\section{Finite-sample bias of the logarithmic exposure estimator}

\subsection{Model and conventions}

A one-bit pixel without avalanche gain collects photoelectrons during a frame and reports a set bit if it has collected at least one. The exposure $H>0$ is the mean number of photoelectrons per pixel and frame. We take this number to be Poisson distributed, with the same $H$ in each of $M$ independent frames. The model has no read noise, no dark charge and no charge carried from one frame to the next. The probabilities $q$ of an unset bit and $p$ of a set bit, and their ratio $u$, are then
\begin{equation}
q=e^{-H},\qquad p=1-e^{-H},\qquad u=\frac{p}{q}=e^{H}-1 .
\label{eq:pqu}
\end{equation}
The number $K$ of set bits has the binomial distribution
\begin{equation}
P_K=\binom{M}{K}p^{K}q^{M-K},\qquad K=0,\dots,M .
\label{eq:binom}
\end{equation}
With angle brackets for averages over this distribution, the bit density $D=K/M$ obeys
\begin{equation}
\langle D\rangle=p,\qquad \langle (D-p)^2\rangle=\frac{pq}{M}.
\label{eq:Dmom}
\end{equation}

Solving Eq.~\eqref{eq:pqu} for the exposure gives $H=g(p)$ with $g(D)=-\ln(1-D)$, and the logarithmic estimator puts the observed $D$ in place of $p$. The outcome with all bits set has the nonzero probability $p^M$, and $g$ diverges there, so a finite mean requires a convention for that outcome. We count it as if half a bit had stayed unset:
\begin{equation}
\hat H=
\begin{cases}
-\ln(1-D), & K<M,\\
\ln(2M), & K=M.
\end{cases}
\label{eq:est}
\end{equation}
The bias is $B=\langle\hat H\rangle-H$, so that a positive bias means an overestimate, and the variance is $V=\langle\hat H^2\rangle-\langle\hat H\rangle^2$. Unless another limit is named, expansions refer to $M\to\infty$ at fixed $H$. Numerical values refer to $M=1000$ frames at $H=0.1$.

\subsection{A wrong attempt}

\emph{The calculation in this subsection is wrong. One line carries a false sign, and the bias and the correction drawn from it inherit that sign.}

The density $D$ scatters about $p$ with a width proportional to $M^{-1/2}$, so the attempt expands the estimator about $p$:
\begin{equation}
g(D)=H+g'(p)\,(D-p)+\tfrac12\,g''(p)\,(D-p)^2+\cdots .
\label{eq:taylor}
\end{equation}
By Eq.~\eqref{eq:Dmom} the linear term averages to zero. The quadratic term supplies the leading bias and the linear term the leading variance:
\begin{equation}
B\simeq\tfrac12\,g''(p)\,\frac{pq}{M},\qquad
V\simeq g'(p)^2\,\frac{pq}{M}.
\label{eq:delta}
\end{equation}
The first derivative is
\begin{equation}
g'(D)=\frac{1}{1-D}.
\label{eq:first}
\end{equation}
Arguing that a logarithm curves downward, and that the derivative of a reciprocal is minus the reciprocal squared, the attempt continues with
\begin{equation}
g''(D)=-\frac{1}{(1-D)^2}\qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}
Since $1-p=q$, Eq.~\eqref{eq:delta} then yields $V\simeq(e^H-1)/M$ and a bias
\begin{equation}
B_{\mathrm w}=-\frac{p}{2Mq}=-\frac{e^{H}-1}{2M}\qquad\text{(wrong)}.
\label{eq:Bwrong}
\end{equation}
In the numerical example this is $B_{\mathrm w}=-5.259 \times 10^{-5}$, and the attempt concludes that the estimator reads low. To make up the supposed deficit it estimates $u$ by $D/(1-D)$ and adds a term for $K<M$:
\begin{equation}
\hat H_{\mathrm w}=\hat H+\frac{D}{2M(1-D)}\qquad\text{(wrong correction)}.
\label{eq:Hwrong}
\end{equation}

\subsection{The symptom}

The wrong bias vanishes in the dark and falls as $1/M$, and the accompanying variance does not involve $g''$. Checks of these features therefore cannot expose the slip. What exposes it is that the bias is positive whenever $\ln(2M)\ge H+1$, as an inequality shows without any expansion.

Introduce the scaled fluctuation
\begin{equation}
x=\frac{D-p}{q},\qquad -u\le x\le 1,\qquad \langle x\rangle=0 .
\label{eq:x}
\end{equation}
Then $1-D=q(1-x)$. Because $\ln y\le y-1$ for $y>0$, with equality at $y=1$ alone, each outcome with $K<M$ satisfies
\begin{equation}
\hat H-H=-\ln(1-x)\ge x .
\label{eq:tangent}
\end{equation}
The remaining outcome $K=M$ has $x=1$, and it also satisfies $\hat H-H\ge x$ provided that $\ln(2M)\ge H+1$. The inequality is strict for $K=0$, which occurs with nonzero probability. Averaging gives
\begin{equation}
B>0\qquad\text{whenever}\qquad \ln(2M)\ge H+1 .
\label{eq:positive}
\end{equation}
This is Jensen's inequality, extended to cover the convention for the saturated outcome. In the example $\ln(2M)=7.60$ exceeds $H+1=1.1$, so the negative value from Eq.~\eqref{eq:Bwrong} is impossible. At any fixed $H$ the condition is met for all sufficiently large $M$, which rules out a negative leading term altogether.

The weak-light limit shows the same conflict and also fixes the coefficient. Let $H\to0$ at fixed $M\ge2$. The outcome $K=0$ contributes nothing to $\langle\hat H\rangle$, the outcome $K=1$ has probability $MH+O(H^2)$, and all others together have probability $O(H^2)$. Hence
\begin{equation}
\lim_{H\to0}\frac{B}{H}=-M\ln\!\left(1-\frac1M\right)-1
=\frac{1}{2M}+\frac{1}{3M^2}+\cdots .
\label{eq:weak}
\end{equation}
Equation~\eqref{eq:Bwrong} gives $-1/(2M)$ for this ratio. The leading terms agree in magnitude and differ in sign, which points to a lost minus sign in the one factor that sets the sign of the bias, $g''(p)$.

\subsection{The faulty line}

The fault is Eq.~\eqref{eq:faulty}. Differentiating $(1-D)^{-1}$ produces one minus sign from the power and a second from the inner derivative of $1-D$. The attempt dropped the second. The correct line is
\begin{equation}
g''(D)=(-1)(1-D)^{-2}\,(-1)=+\frac{1}{(1-D)^2}.
\label{eq:second}
\end{equation}
The appeal to the shape of the logarithm fails for a related reason. The function $\ln y$ is concave, and the reflection $y=1-D$ leaves it concave, but the overall minus sign in $g$ makes it convex.

Convexity means that an upward fluctuation of the bit density raises the estimate by more than an equal downward fluctuation lowers it. For $0<\delta<\min(p,q)$,
\begin{equation}
\frac{g(p+\delta)+g(p-\delta)}{2}-H
=-\frac12\ln\!\left(1-\frac{\delta^2}{q^2}\right)>0 .
\label{eq:pair}
\end{equation}
Fluctuations that cancel in $D$ thus leave a positive remainder in $\hat H$.

\subsection{The mended derivation}

We carry the expansion one order beyond the leading one, so that the size of the first omitted term is known. By Eq.~\eqref{eq:tangent}, for $|x|<1$,
\begin{equation}
\begin{aligned}
\hat H-H&=x+\frac{x^2}{2}+\frac{x^3}{3}+\frac{x^4}{4}+\cdots,\\
(\hat H-H)^2&=x^2+x^3+\frac{11}{12}\,x^4+\cdots .
\end{aligned}
\label{eq:series}
\end{equation}
The variable $x$ is the mean of $M$ independent variables $\xi_i$, one per frame. Each equals $1$ with probability $p=u/(1+u)$ and $-u$ with probability $q=1/(1+u)$, so that
\begin{equation}
\langle\xi_i^{\,n}\rangle=\frac{u+(-u)^n}{1+u}.
\label{eq:single}
\end{equation}
The first four of these moments are $0$, $u$, $u(1-u)$ and $u(1-u+u^2)$. When $x^n$ is multiplied out, a product in which some frame index occurs just once averages to zero. For $n=2$ and $n=3$ this leaves the $M$ products with all indices equal. For $n=4$ it leaves those and a further $3M(M-1)$ products made of two distinct pairs. Therefore
\begin{equation}
\begin{aligned}
\langle x^2\rangle&=\frac{u}{M},\qquad
\langle x^3\rangle=\frac{u(1-u)}{M^2},\\
\langle x^4\rangle&=\frac{3u^2}{M^2}+\frac{u(1-4u+u^2)}{M^3}.
\end{aligned}
\label{eq:moments}
\end{equation}
The surviving products contain at most two distinct indices for $n=5$ and three for $n=6$, so both $\langle x^5\rangle$ and $\langle x^6\rangle$ are $O(M^{-3})$.

The series may be averaged term by term in the following sense. For $|x|\le\frac12$, each function in Eq.~\eqref{eq:series} differs from its Taylor polynomial of fifth degree by at most a constant times $x^6$, whose mean is $O(M^{-3})$. For the other outcomes, Hoeffding's inequality for independent bits gives
\begin{equation}
\Pr\!\left(|x|>\tfrac12\right)\le 2\exp\!\left(-\frac{Mq^2}{2}\right).
\label{eq:hoeffding}
\end{equation}
On these outcomes, which include $K=M$, the estimator is at most $\ln(2M)$ and the polynomials are bounded independently of $M$. Their contribution thus falls faster than any power of $1/M$. For the same reason, any other value assigned to $K=M$ leaves the expansion unchanged, provided that it grows no faster than a power of $M$.

Inserting Eq.~\eqref{eq:moments} into the first series gives $u/(2M)$ at first order and $[u(1-u)/3+3u^2/4]/M^2$ at second order. The second series gives $u/M+[u(1-u)+11u^2/4]/M^2$, from which $B^2$ must be subtracted to obtain the variance. The results are
\begin{equation}
B=+\frac{e^{H}-1}{2M}+\frac{u(4+5u)}{12M^2}+O(M^{-3}),
\label{eq:B}
\end{equation}
\begin{equation}
V=\frac{e^{H}-1}{M}+\frac{u(2+3u)}{2M^2}+O(M^{-3}).
\label{eq:V}
\end{equation}
The estimator overestimates the exposure, and to leading order its bias is half its variance. Equation~\eqref{eq:B} respects the inequality \eqref{eq:positive}, and for $H\to0$, where $u/H\to1$, it reproduces both terms shown in Eq.~\eqref{eq:weak}.

The ratio of the second term of the bias to the first is $(4+5u)/(6M)$, which is less than $5/(6Mq)$. The probability that all bits are set obeys $p^M=(1-q)^M\le e^{-Mq}$. A large expected number $Mq$ of unset bits therefore makes both quantities small.

Since the bias is positive, the correction has to be subtracted. For $K<M$ define
\begin{equation}
\hat H_{\mathrm c}=\hat H-\frac{D}{2M(1-D)},
\label{eq:Hc}
\end{equation}
and let both $\hat H_{\mathrm c}$ and $\hat H_{\mathrm w}$ keep the value $\ln(2M)$ at $K=M$. The correction term is smaller than $\frac12$, so the argument based on Eq.~\eqref{eq:hoeffding} still applies. From $D/(1-D)=u+(1+u)(x+x^2+\cdots)$, its mean is $u/(2M)+u(1+u)/(2M^2)+O(M^{-3})$. Combining this with Eq.~\eqref{eq:B} gives
\begin{equation}
\langle\hat H_{\mathrm c}\rangle-H=-\frac{u(2+u)}{12M^2}+O(M^{-3}),
\label{eq:Bc}
\end{equation}
\begin{equation}
\langle\hat H_{\mathrm w}\rangle-H=\frac{u}{M}+\frac{u(10+11u)}{12M^2}+O(M^{-3}).
\label{eq:Bdouble}
\end{equation}
The right correction removes the term of order $1/M$, whereas the wrong one doubles it. Either correction changes the slope of the estimator at $D=p$ by a relative amount of order $1/M$, so all three estimators have the leading variance $u/M$.

\subsection{Size of the error}

For $M=1000$ and $H=0.1$ we have $p=0.09516$ and $u=0.1052$. On average $905$ bits remain unset, and the probability of saturation is given by $\log_{10}p^M=-1021.5$. The second term of Eq.~\eqref{eq:B} is $0.0754$\,\% of the first.

The bias can also be found without expansion from the sum
\begin{equation}
B=\sum_{K=0}^{M}P_K\,\bigl[\hat H(K)-H\bigr],
\label{eq:sum}
\end{equation}
and likewise for the two corrected estimators. We carry these sums up to $K_0=250$. By Hoeffding's inequality the omitted terms amount to less than $\ln(2M)\exp[-2M(K_0/M-p)^2]=1.1 \times 10^{-20}$. Table~\ref{tab:bias} compares the sums with the formulas.

\begin{table}[ht]
\centering
\caption{Bias of the exposure estimators for $M=1000$ and $H=0.1$, in photoelectrons per pixel and frame.}
\label{tab:bias}
\begin{tabular}{llrr}
\hline
Estimator & Formula & Value of formula & Direct sum\\
\hline
$\hat H$ & Eq.~\eqref{eq:Bwrong}, wrong & $-5.259 \times 10^{-5}$ & $5.263 \times 10^{-5}$\\
$\hat H$ & Eq.~\eqref{eq:B}, first term & $5.259 \times 10^{-5}$ & $5.263 \times 10^{-5}$\\
$\hat H$ & Eq.~\eqref{eq:B}, two terms & $5.263 \times 10^{-5}$ & $5.263 \times 10^{-5}$\\
$\hat H_{\mathrm w}$ & Eq.~\eqref{eq:Bdouble} & $1.053 \times 10^{-4}$ & $1.053 \times 10^{-4}$\\
$\hat H_{\mathrm c}$ & Eq.~\eqref{eq:Bc} & $-1.845 \times 10^{-8}$ & $-1.848 \times 10^{-8}$\\
\hline
\end{tabular}
\end{table}

The attempt predicts a mean reading of $0.0999474$, whereas the sum gives $0.1000526$. To leading order the true bias is $+0.0526$\,\% of the exposure, and the wrong prediction misses it by $u/M=1.05 \times 10^{-4}$, or $0.105$\,\% of the exposure. The variance is untouched by the slip: its leading term is $1.052 \times 10^{-4}$, against $1.053 \times 10^{-4}$ from the direct sum.

The figure compares the direct sum for the bias of $\hat H$ with the mended leading term $+u/(2M)$ and the wrong prediction $-u/(2M)$, as functions of the exposure at $M=1000$ frames. The sum is indistinguishable from the mended term, while the wrong prediction is its mirror image below zero. The top curve is the bias of $\hat H_{\mathrm w}$ from Eq.~\eqref{eq:Bdouble}: throughout the range, the wrong correction doubles the error it was meant to remove.

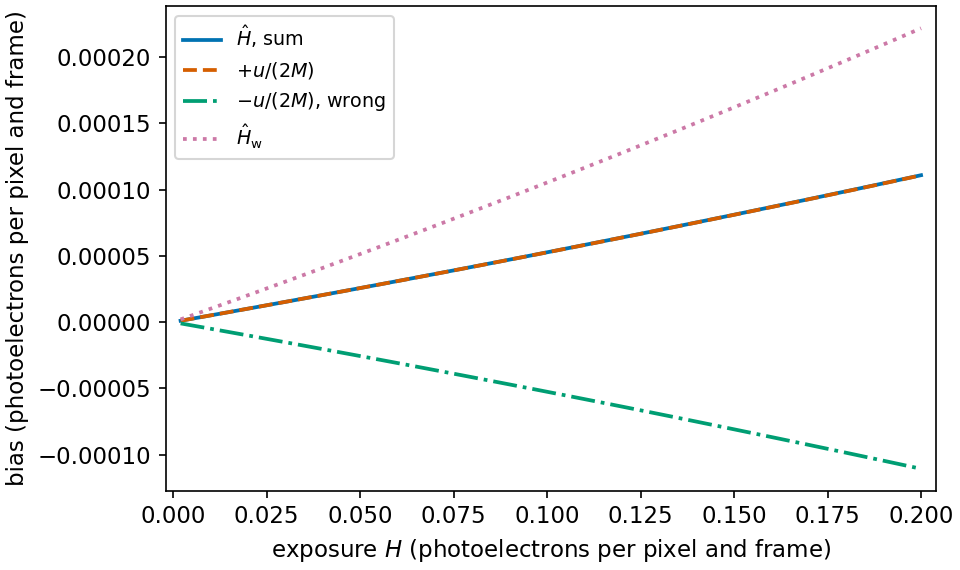

For one pixel the standard deviation is $\sqrt{u/M}=0.0103$, and the bias is the fraction $\frac12\sqrt{u/M}=0.00513$ of it. Averaging the separate estimates of $N$ independent pixels at the same exposure reduces the standard deviation to $\sqrt{u/(MN)}$ and leaves the bias unchanged. To leading order the two become equal at
\begin{equation}
N=\frac{4M}{u}\quad\text{for }\hat H,\qquad
N=\frac{M}{u}\quad\text{for }\hat H_{\mathrm w},
\label{eq:N}
\end{equation}
that is, at $3.80 \times 10^{4}$ and $9510$ pixels. For a uniformly lit array of $N=1000000$ pixels the standard deviation of the average is $1.03 \times 10^{-5}$. The mean of the uncorrected average then lies $5.13$ standard deviations above the true exposure, and the wrong correction moves it to $10.3$ standard deviations above. With the correction of Eq.~\eqref{eq:Hc} it lies $0.0018$ standard deviations below.